# Surface generation velocity from a uniform density of interface states

I want the number $G$ of electron–hole pairs that the states at a semiconductor–dielectric interface release per unit area and time when the surface is depleted. I express the result as a surface generation velocity $s_g$, which I define by $G=n_i s_g$, with $n_i$ the intrinsic carrier density. I first find the rate of one state and then add up the states across the gap.

## Premises and conventions

The interface is planar, laterally uniform and at temperature $T$. Boltzmann's constant is $k$ and the elementary charge is $q$. The energy $E$ is an electron energy, and the band edges $E_v$ and $E_c=E_v+E_g$ are taken at the interface. The symbols $n_s$ and $p_s$ denote the volume densities of electrons and holes there. The density $D_{it}$ counts interface states per unit area and unit energy. I count a net rate as positive when it generates carriers.

1. **Independent states.** Each state is either empty or holds one electron. It exchanges carriers with the two bands by capture and thermal emission, and has no other channel. Any degeneracy factor is absorbed into its level $E$.
2. **Nondegenerate bands.** The carriers obey Boltzmann statistics, with effective densities of states $N_c$ and $N_v$.
3. **Fixed rate coefficients.** An empty state captures electrons at the rate $c_n n_s$, and a filled state captures holes at the rate $c_p p_s$. A filled state emits electrons at the rate $e_n$, and an empty state emits holes at the rate $e_p$. The capture coefficients $c_n$, $c_p$ (volume per time) and the emission rates keep their equilibrium values under bias.
4. **Steady state.** The mean occupancy of each state is constant in time.
5. **Uniformity in energy.** $D_{it}$, $c_n$ and $c_p$ do not depend on $E$ between $E_v$ and $E_c$.
6. **Full depletion.** An applied bias removes the emitted carriers, so that I may set $n_s=p_s=0$.
7. **Wide gap.** The level at which $e_n=e_p$ lies many $kT$ from both band edges.

Steps 4 and 6 turn the last two premises into inequalities with error bounds.

## Step 1. Emission rates from detailed balance

By premise 2, the equilibrium densities at Fermi level $E_F$ are

$$n_s=N_c e^{-(E_c-E_F)/kT},\qquad p_s=N_v e^{-(E_F-E_v)/kT}.$$

I define the intrinsic level $E_i$ as the Fermi level at which both equal $n_i$. Multiplying and dividing the two expressions gives

$$n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT},\qquad E_i=\frac{E_c+E_v}{2}+\frac{kT}{2}\ln\frac{N_v}{N_c}. \tag{1}$$

The equilibrium densities then read $n_s=n_i e^{(E_F-E_i)/kT}$ and $p_s=n_i e^{-(E_F-E_i)/kT}$.

Let $f$ be the probability that a state is filled. In equilibrium it is the Fermi function, so $(1-f)/f=e^{(E-E_F)/kT}$. Detailed balance requires each emission process to cancel its own reverse:

$$e_n f=c_n n_s(1-f),\qquad e_p(1-f)=c_p p_s f.$$

When I solve for the emission rates, $E_F$ drops out:

$$e_n=c_n n_i\,e^{(E-E_i)/kT},\qquad e_p=c_p n_i\,e^{-(E-E_i)/kT}. \tag{2}$$

Premise 3 lets me use these rates under bias. Their product, $e_ne_p=c_nc_pn_i^2$, is the same for every level.

## Step 2. The net rate of one state

A state fills by electron capture or hole emission, and empties by electron emission or hole capture. Hence

$$\frac{df}{dt}=(c_nn_s+e_p)(1-f)-(e_n+c_pp_s)f. \tag{3}$$

At fixed $n_s$ and $p_s$ this equation is linear in $f$, and any departure from its stationary solution decays as $e^{-\Lambda t}$, where

$$\Lambda=c_nn_s+c_pp_s+e_n+e_p.$$

The stationary solution, which premise 4 selects, is

$$f=\frac{c_nn_s+e_p}{\Lambda},\qquad 1-f=\frac{e_n+c_pp_s}{\Lambda}.$$

The net rate at which the state delivers electrons to the conduction band is $g=e_nf-c_nn_s(1-f)$. On substitution the two terms $e_nc_nn_s$ cancel, which leaves the Shockley–Read–Hall form

$$g=\frac{e_ne_p-c_nc_pn_sp_s}{\Lambda}=\frac{c_nc_p\,(n_i^2-n_sp_s)}{\Lambda}. \tag{4}$$

Setting (3) to zero shows that the net hole delivery, $e_p(1-f)-c_pp_sf$, has the same value. So $g$ counts pairs, and I must not add the electron and hole rates.

## Step 3. The depleted state

With premise 6, equation (4) becomes

$$g=\frac{e_ne_p}{e_n+e_p},\qquad\text{or}\qquad \frac1g=\frac1{e_n}+\frac1{e_p}.$$

The mean time per pair is the sum of the waiting times for the two emissions. To make this expression symmetric, I introduce a rate $\nu$, a level $E_0$ and a reduced energy $u$:

$$\nu=n_i\sqrt{c_nc_p},\qquad E_0=E_i+\frac{kT}{2}\ln\frac{c_p}{c_n},\qquad u=\frac{E-E_0}{kT}. \tag{5}$$

Since $e^{(E-E_i)/kT}=\sqrt{c_p/c_n}\;e^{u}$, the rates (2) turn into $e_n=\nu e^{u}$ and $e_p=\nu e^{-u}$. Thus $E_0$ is the level named in premise 7, and

$$g(u)=\frac{\nu}{2\cosh u},\qquad f(u)=\frac{1}{1+e^{2u}}. \tag{6}$$

The rate peaks at $E_0$ with the value $\nu/2$. A state above $E_0$ is empty more than half the time and is limited by hole emission. A state below $E_0$ is filled more than half the time and is limited by electron emission.

The relaxation rate is now $\Lambda=2\nu\cosh u$, so the longest relaxation time is $\tau=1/(2\nu)$. After a switch into depletion, premise 4 therefore requires a wait that is long compared with $\tau$.

## Step 4. The sum over the gap

Independent states contribute additively. By premise 5, I can take $D_{it}$ and $\nu$ outside the integral, and $dE=kT\,du$ gives

$$G=\int_{E_v}^{E_c}D_{it}\,g\,dE=D_{it}\,kT\,\nu\int_{-a_v}^{a_c}\frac{du}{2\cosh u},$$

with $a_c=(E_c-E_0)/kT$ and $a_v=(E_0-E_v)/kT$. The substitution $z=e^u$, $du=dz/z$, yields

$$\int\frac{du}{e^u+e^{-u}}=\int\frac{dz}{1+z^2}=\arctan e^{u}. \tag{7}$$

At the upper limit I use $\arctan z=\pi/2-\arctan(1/z)$, valid for $z>0$. The result for a finite gap is

$$G=\frac{\pi}{2}D_{it}\,kT\,\nu\,(1-\delta),\qquad \delta=\frac{2}{\pi}\left(\arctan e^{-a_c}+\arctan e^{-a_v}\right). \tag{8}$$

Equations (1) and (2) give $e_n=c_nN_c$ at $E_c$ and $e_p=c_pN_v$ at $E_v$. It follows that $e^{-a_c}=\nu/(c_nN_c)$ and $e^{-a_v}=\nu/(c_pN_v)$. Because $\arctan z<z$ for positive $z$,

$$0<\delta<\frac{2}{\pi}\left(\sqrt{\frac{c_pN_v}{c_nN_c}}+\sqrt{\frac{c_nN_c}{c_pN_v}}\right)e^{-E_g/2kT}. \tag{9}$$

At a fixed ratio $c_nN_c/(c_pN_v)$, this bound falls exponentially with $E_g/2kT$. Premise 7 is the limit $\delta\to0$.

## Step 5. The result

Under premises 1 to 7, I write $G_0$ for the generation rate per area and obtain

$$\boxed{G_0=\frac{\pi}{2}\,n_i\,kT\,D_{it}\sqrt{c_nc_p},\qquad s_g=\frac{G_0}{n_i}=\frac{\pi}{2}\,kT\,D_{it}\sqrt{c_nc_p}.} \tag{10}$$

The product $kTD_{it}$ is an inverse area and $\sqrt{c_nc_p}$ is a volume per time, so $s_g$ is a velocity. If the two carriers of each pair are collected at separate contacts, each pair sends one elementary charge through the external circuit, and the current density is $J=qG_0$.

I draw three consequences. First, changing $c_n/c_p$ at a fixed product $c_nc_p$ moves the peak $E_0$ and leaves $G_0$ unchanged.

Second, I can write $G_0=(\pi kTD_{it})(\nu/2)$. The interface generates as though the states in a strip of width $\pi kT$ all worked at the peak rate and the others were idle.

Third, by (7) the states with $|E-E_0|<w$, for a window inside the gap, supply the fraction

$$\eta=\frac{2}{\pi}\left(\arctan e^{w/kT}-\arctan e^{-w/kT}\right)=\frac{4}{\pi}\arctan e^{w/kT}-1$$

of $G_0$. The half-width needed for a chosen fraction is then

$$w=kT\ln\tan\frac{\pi(1+\eta)}{4}. \tag{11}$$

## Step 6. How depleted the surface must be

I now drop premise 6 and keep $n_s$ and $p_s$ in (4). The denominator becomes $\Lambda=2\nu(\cosh u+b)$, so

$$g=\frac{\nu}{2}\,\frac{1-n_sp_s/n_i^2}{\cosh u+b},\qquad b=\frac{c_nn_s+c_pp_s}{2\nu}. \tag{12}$$

In the wide-gap limit, the substitution $z=e^u$ gives

$$\frac{G}{G_0}=\left(1-\frac{n_sp_s}{n_i^2}\right)\Phi(b),\qquad \Phi(b)=\frac{2}{\pi}\int_0^\infty\frac{dz}{z^2+2bz+1}.$$

For $b<1$ I complete the square, $(z+b)^2+(1-b^2)$, and integrate to an arctangent. For $b>1$ I use partial fractions with the roots $-b\pm\sqrt{b^2-1}$ and integrate to a logarithm. The two cases give

$$\Phi(b)=\frac{2}{\pi}\frac{\arccos b}{\sqrt{1-b^2}}\quad(b<1),\qquad \Phi(b)=\frac{2}{\pi}\frac{\operatorname{arcosh}b}{\sqrt{b^2-1}}\quad(b>1). \tag{13}$$

They meet at $\Phi(1)=2/\pi$, and $\Phi(0)=1$ recovers (10).

I can also bound the effect level by level. The inequality of the arithmetic and geometric means gives $n_sp_s/n_i^2\le b^2$, and $\cosh u\ge1$ gives $\cosh u+b\le(1+b)\cosh u$. For $b<1$, the ratio of the rate (12) to the rate (6) therefore lies between $(1-b^2)/(1+b)=1-b$ and 1 at every energy. Integrating over the finite gap, I find

$$(1-b)(1-\delta)\le\frac{G}{G_0}\le1. \tag{14}$$

Under premises 1 to 5 and for $b<1$, the rate thus falls short of (10) by at most the fraction $b+\delta$. The quantitative meaning of full depletion is $c_nn_s+c_pp_s\ll2n_i\sqrt{c_nc_p}$.

## Numerical illustration: an unannealed Si/SiO₂ interface

I take an unannealed interface with a given state density $D_{it}$ = 10¹² cm⁻² eV⁻¹ at $T$ = 300 K. For the silicon gap at this temperature I use the compiled value $E_g$ = 1.12 eV (Wing 2021). The remaining inputs are assumed parameters of a model interface:

- the effective densities of states, $N_c$ = 3 × 10¹⁹ cm⁻³ and $N_v$ = 2 × 10¹⁹ cm⁻³;
- the capture coefficients, $c_n$ = 10⁻⁸ cm³/s and $c_p$ = 10⁻⁹ cm³/s.

The results below rest on these assumptions and belong to the model.

With $kT$ = 25.9 meV, equation (1) gives $n_i$ = 9.58 × 10⁹ cm⁻³. The mean capture coefficient is $\sqrt{c_nc_p}$ = 3.16 × 10⁻⁹ cm³/s, so $\nu$ = 30.3 s⁻¹ and the longest relaxation time is $\tau$ = 0.0165 s.

Since $c_n>c_p$, the peak lies below the intrinsic level, by 29.8 meV. Its reduced distances from the band edges are $a_c$ = 23.0 and $a_v$ = 20.3, and (8) gives the finite-gap correction $\delta$ = 1.0 × 10⁻⁹. By (11), the fraction 0.9 of the pairs comes from states within 65.7 meV of the peak.

To see what depletion this interface needs, I set $p_s=0$ and evaluate (12) and (13) for three residual electron densities:

| $n_s$ (cm⁻³) | $b$ | $G/G_0$ |
|---|---|---|
| 10⁸ | 0.0165 | 0.990 |
| 10¹⁰ | 1.65 | 0.527 |
| 10¹² | 165 | 0.0224 |

The first row has $b\ll1$ and obeys the bound (14). The other two have $b>1$ and violate the depletion condition.

Compared with the lower bound (14), the rate $G/G_0=\Phi(b)$ from (13) falls more slowly as the residual electron density $n_s$ rises, as the figure shows for this interface at $T$ = 300 K and $p_s=0$. Both curves approach the full-depletion value for $b\ll1$. At $b=1$, where $n_s$ = 6.06 × 10⁹ cm⁻³, the bound reaches zero and says nothing further, while the interface still generates the fraction $2/\pi$ of $G_0$.

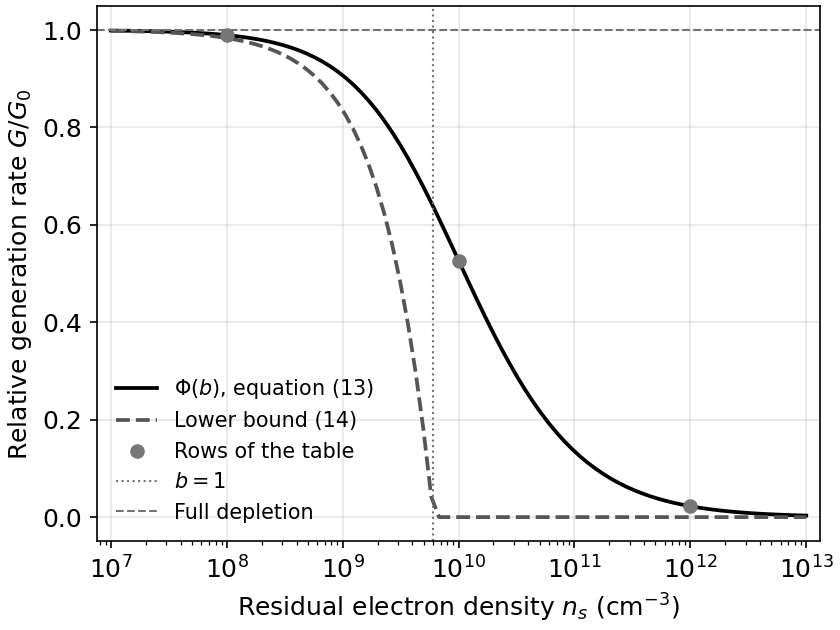

At full depletion, the equivalent strip of width $\pi kT$ = 81.2 meV holds 8.12 × 10¹⁰ states per cm², each producing $\nu/2$ = 15.2 pairs per second. Equation (10) gives the generation rate $G_0$ = 1.23 × 10¹² cm⁻² s⁻¹, the current density $J$ = 1.97 × 10⁻⁷ A/cm², and the surface generation velocity **$s_g$ = 128 cm/s**.